## How far does a line of injected current raise the surface of a thin epitaxial layer?

> I am working on latch-up in a p-type epitaxial layer on a heavily doped, grounded p-type substrate. Boron out-diffusion from the substrate has thinned the lightly doped part of the layer to 2 µm. A long, narrow line at the surface feeds a hole current into the layer, and a grounded n⁺ line runs parallel to it at a distance $x$. The potential of the p-type layer at that distance forward-biases the n⁺ junction. How does this potential depend on $x$ and on the layer thickness, and what does the thinning change?

## Answer

For a current $I'$ per unit length of line, a layer of resistivity $\rho$ and a thickness $t$, the surface potential relative to the substrate is

$$
V(x,0)=\frac{\rho I'}{\pi}\,\ln\coth\frac{\pi |x|}{4t},\qquad x\neq 0 .
$$

Far from the line it falls as $e^{-\pi|x|/(2t)}$, so the thickness sets the decay length. The derivation expands the potential in functions of depth that satisfy the boundary conditions, finds each coefficient from the injected current, and sums the series.

### Premises and conventions

Let $x$ run along the surface, perpendicular to the line, and let $z$ point down into the layer. The surface is $z=0$, the substrate boundary is $z=t$, and the injecting line is at $x=0$, $z=0$.

1. The current is steady and ohmic, and $\rho$ is uniform and isotropic. Hence $\mathbf J=-\nabla V/\rho$.
2. The part of the layer converted by out-diffused boron is counted with the substrate. Both are treated as an ideal conductor at zero potential, so $V(x,t)=0$. The thickness $t$ is that of the remaining lightly doped part.
3. The layer is unbounded in $x$, and nothing varies along the line.
4. Current crosses the surface at the injecting line alone. The n⁺ line is taken to have no depth and to draw no current while its bias is being found.
5. The potential tends to zero as $|x|\to\infty$.

A positive $I'$ means current entering the layer. Its unit is ampere per metre. Premise 4 then reads

$$
J_z(x,0)=I'\,\delta(x),
\qquad\text{or}\qquad
\left.\frac{\partial V}{\partial z}\right|_{z=0}=-\rho I'\,\delta(x).
$$

Charge conservation in steady state gives $\nabla\cdot\mathbf J=0$. With uniform $\rho$ this becomes Laplace's equation inside the layer:

$$
\frac{\partial^2V}{\partial x^2}+\frac{\partial^2V}{\partial z^2}=0 .
$$

### Step 1: choose functions of depth

Away from the injecting line, the potential has zero slope at $z=0$ and zero value at $z=t$. The functions

$$
\cos(k_nz),\qquad k_n=\frac{(2n+1)\pi}{2t},\qquad n=0,1,2,\ldots
$$

have both properties, because $\sin 0=0$ and $\cos(k_nt)=0$. They are the eigenfunctions of a regular Sturm–Liouville problem on $0\le z\le t$, so they form a complete orthogonal set there. Each has the squared norm

$$
\int_0^t\cos^2(k_nz)\,dz=\frac t2 .
$$

For $x\neq0$ we can therefore write

$$
V(x,z)=\sum_{n=0}^{\infty}a_n(x)\cos(k_nz),
\qquad
a_n(x)=\frac2t\int_0^tV(x,z)\cos(k_nz)\,dz .
$$

### Step 2: find the equation for each coefficient

Multiply Laplace's equation by $\cos(k_nz)$ and integrate over depth. The first term gives $(t/2)\,a_n''(x)$. Two integrations by parts turn the second into

$$
\int_0^t\frac{\partial^2V}{\partial z^2}\cos(k_nz)\,dz
=\left[\frac{\partial V}{\partial z}\cos(k_nz)+k_nV\sin(k_nz)\right]_0^t
-k_n^2\int_0^tV\cos(k_nz)\,dz .
$$

At $z=t$ both boundary terms vanish, the first because $\cos(k_nt)=0$ and the second because $V=0$. At $z=0$ the sine vanishes, and the first boundary term leaves

$$
-\left.\frac{\partial V}{\partial z}\right|_{z=0}=\rho I'\,\delta(x).
$$

The projected equation, read as an equation between distributions in $x$, is thus

$$
\frac t2\,a_n''+\rho I'\,\delta(x)-\frac t2\,k_n^2a_n=0,
$$

or, after multiplication by $2/t$,

$$
a_n''-k_n^2a_n=-\frac{2\rho I'}{t}\,\delta(x).
$$

### Step 3: solve for the coefficients

For $x\neq0$ the right side is zero, and the solutions are combinations of $e^{k_nx}$ and $e^{-k_nx}$. Premise 5 removes the growing exponential on each side. The coefficient must also be continuous at $x=0$: a jump in $a_n$ would put a derivative of $\delta(x)$ into $a_n''$, and the equation has no such term to balance it. Hence

$$
a_n(x)=A_ne^{-k_n|x|}.
$$

Integrating the equation from $-\varepsilon$ to $+\varepsilon$ and letting $\varepsilon\to0$ gives the jump in slope:

$$
a_n'(0^+)-a_n'(0^-)=-2k_nA_n=-\frac{2\rho I'}{t}.
$$

It follows that

$$
A_n=\frac{\rho I'}{k_nt}=\frac{2\rho I'}{(2n+1)\pi}.
$$

The potential throughout the layer is now

$$
V(x,z)=\frac{2\rho I'}{\pi}\sum_{n=0}^{\infty}
\frac{e^{-(2n+1)\pi|x|/(2t)}}{2n+1}
\cos\frac{(2n+1)\pi z}{2t}.
$$

For any $x\neq0$ the exponentials make this series converge absolutely.

### Step 4: sum the series at the surface

Set $z=0$ and define $q=e^{-\pi|x|/(2t)}$, which lies between 0 and 1 when $x\neq0$. Integrating the geometric series $\sum_{n=0}^{\infty}s^{2n}=1/(1-s^2)$ from $0$ to $q$ gives

$$
\sum_{n=0}^{\infty}\frac{q^{2n+1}}{2n+1}
=\int_0^q\frac{ds}{1-s^2}
=\frac12\ln\frac{1+q}{1-q}.
$$

With $u=\pi|x|/(4t)$ we have $q=e^{-2u}$. Multiplying numerator and denominator by $e^u$ yields

$$
\frac{1+q}{1-q}
=\frac{e^u+e^{-u}}{e^u-e^{-u}}
=\coth u .
$$

The factor $2$ in front of the series cancels the factor $1/2$ from the integral, leaving

$$
\boxed{V(x,0)=\frac{\rho I'}{\pi}\ln\coth\frac{\pi|x|}{4t}}
$$

### Step 5: check where the current goes

The same sum can be done at any depth. Put $\theta=\pi z/(2t)$ and $p=qe^{-i\theta}$. Since $|p|<1$, the series above also holds with $p$ in place of $q$, and its real part is

$$
\sum_{n=0}^{\infty}\frac{q^{2n+1}\cos[(2n+1)\theta]}{2n+1}
=\frac12\ln\left|\frac{1+p}{1-p}\right|.
$$

Using $|1\pm p|^2=1\pm2q\cos\theta+q^2$ and dividing both squares by $2q$, we get

$$
V(x,z)=\frac{\rho I'}{2\pi}
\ln\frac{\cosh\dfrac{\pi x}{2t}+\cos\dfrac{\pi z}{2t}}
{\cosh\dfrac{\pi x}{2t}-\cos\dfrac{\pi z}{2t}} .
$$

At $z=t$ the cosine is zero, so the logarithm vanishes as required. Differentiating with respect to $z$ at that boundary gives the current density entering the substrate:

$$
J_z(x,t)=-\frac1\rho\left.\frac{\partial V}{\partial z}\right|_{z=t}
=\frac{I'}{2t\cosh[\pi x/(2t)]}.
$$

The fraction of the injected current that enters the substrate between $-X$ and $X$ is therefore

$$
f(X)=\frac1{I'}\int_{-X}^{X}J_z(x,t)\,dx
=\frac2\pi\arctan\left(\sinh\frac{\pi X}{2t}\right).
$$

As $X\to\infty$, the arctangent tends to $\pi/2$ and $f$ tends to 1. All the injected current reaches the substrate, which confirms the prefactor $\rho I'/\pi$.

### What the thickness does

**Close to the line.** For $|x|\ll t$, $\coth u$ approaches $1/u$, so

$$
V(x,0)\simeq\frac{\rho I'}{\pi}\ln\frac{4t}{\pi|x|}.
$$

Thinning the layer from $t_1$ to $t_2$ at fixed $\rho$ and $I'$ then lowers the potential by $(\rho I'/\pi)\ln(t_1/t_2)$. The divergence at $x=0$ comes from giving the injecting line zero width.

**Far from the line.** For $|x|\gg t$, $q$ is small and the first term of the series gives

$$
V(x,0)\simeq\frac{2\rho I'}{\pi}e^{-\pi|x|/(2t)}.
$$

The decay length is $2t/\pi$. The omitted terms are positive, and replacing each denominator $2n+1$ by 3 bounds their sum:

$$
0<\sum_{n=1}^{\infty}\frac{q^{2n+1}}{2n+1}
<\frac{q^3}{3(1-q^2)} .
$$

Relative to the first term, the correction is thus less than $q^2/[3(1-q^2)]$.

**At any distance.** Differentiation of the boxed result gives, for $x>0$,

$$
\frac{\partial V(x,0)}{\partial t}
=\frac{\rho I'}{\pi}\,
\frac{\pi x}{2t^2\sinh[\pi x/(2t)]}.
$$

This is positive for $I'>0$. A thinner layer has a lower surface potential at every fixed distance, provided $\rho$ and $I'$ stay the same.

### Numerical illustration: the thinned layer

Take the remaining thickness $t=$ 2 µm. For the model, assume a resistivity of 10 Ω cm, an injected current of 10 A/m and an n⁺ line at $x=$ 4 µm. For comparison, assume a layer without out-diffusion that is 5 µm thick and has the same resistivity.

The voltage scale is $\rho I'/\pi=$ 0.318 V. In the thinned layer, $\pi x/(4t)=$ 1.57, and the logarithm of its hyperbolic cotangent is 0.0865. The product of scale and logarithm is

$V(x,0)=$ 27.5 mV.

To find the current at which the n⁺ junction turns on, assume that this happens at a forward bias of 0.6 V. Because $V$ is proportional to $I'$, the current per unit length that reaches this bias is

$$
I'_{\rm on}=\frac{\pi V_{\rm on}}{\rho\,\ln\coth[\pi x/(4t)]}.
$$

| Quantity | Thinned layer | Comparison layer |
|---|---:|---:|
| Thickness (µm) | 2 | 5 |
| Decay length $2t/\pi$ (µm) | 1.27 | 3.18 |
| Surface potential at the n⁺ line (mV) | 27.5 | 186 |
| Current fraction entering the substrate within $\lvert x\rvert$ of the line | 0.945 | 0.647 |
| Turn-on current $I'_{\rm on}$ (A/m) | 218 | 32.2 |

In this model the thinning lowers the potential at the n⁺ line by a factor of 6.77, and it raises the injected current needed for turn-on by the same factor.

How does the thinning change the surface potential at other distances from the injecting line? The plot shows $V(x,0)$ on a logarithmic scale for the thinned layer ($t=$ 2 µm) and the comparison layer ($t=$ 5 µm), both with $\rho=$ 10 Ω cm and $I'=$ 10 A/m, and marks the n⁺ line at $x=$ 4 µm. The thinned layer has the lower potential throughout, and the ratio between the two curves grows with distance because its potential decays faster.

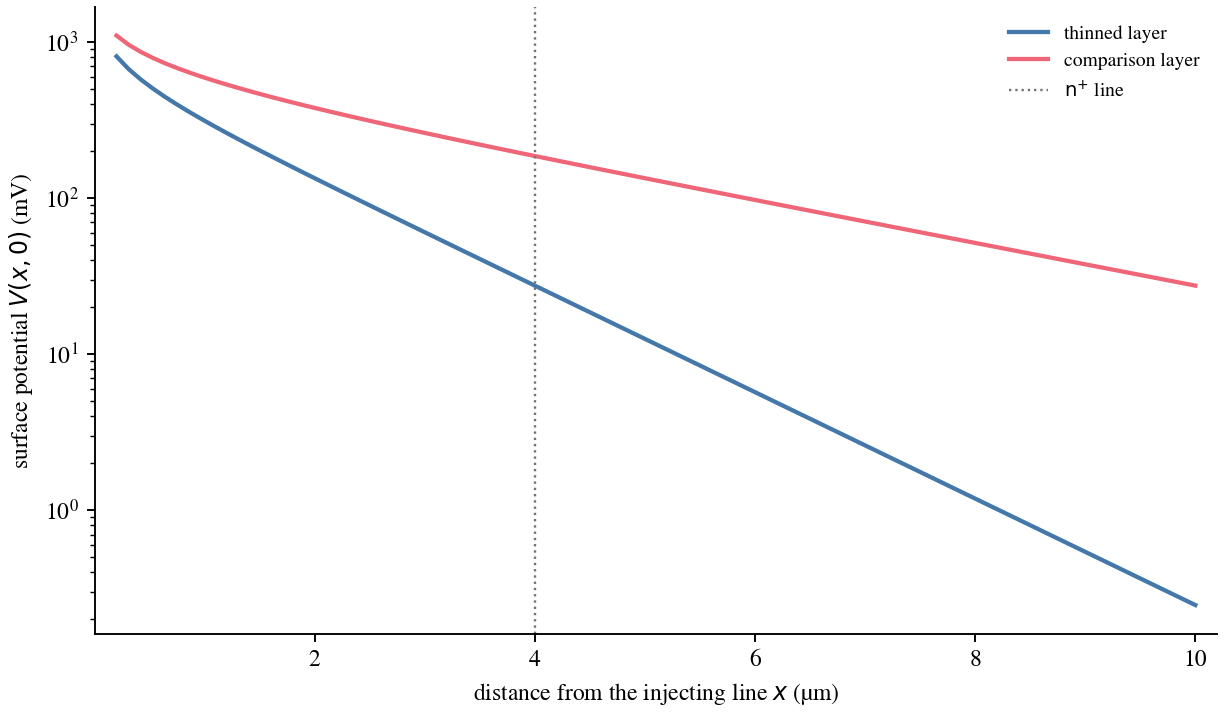

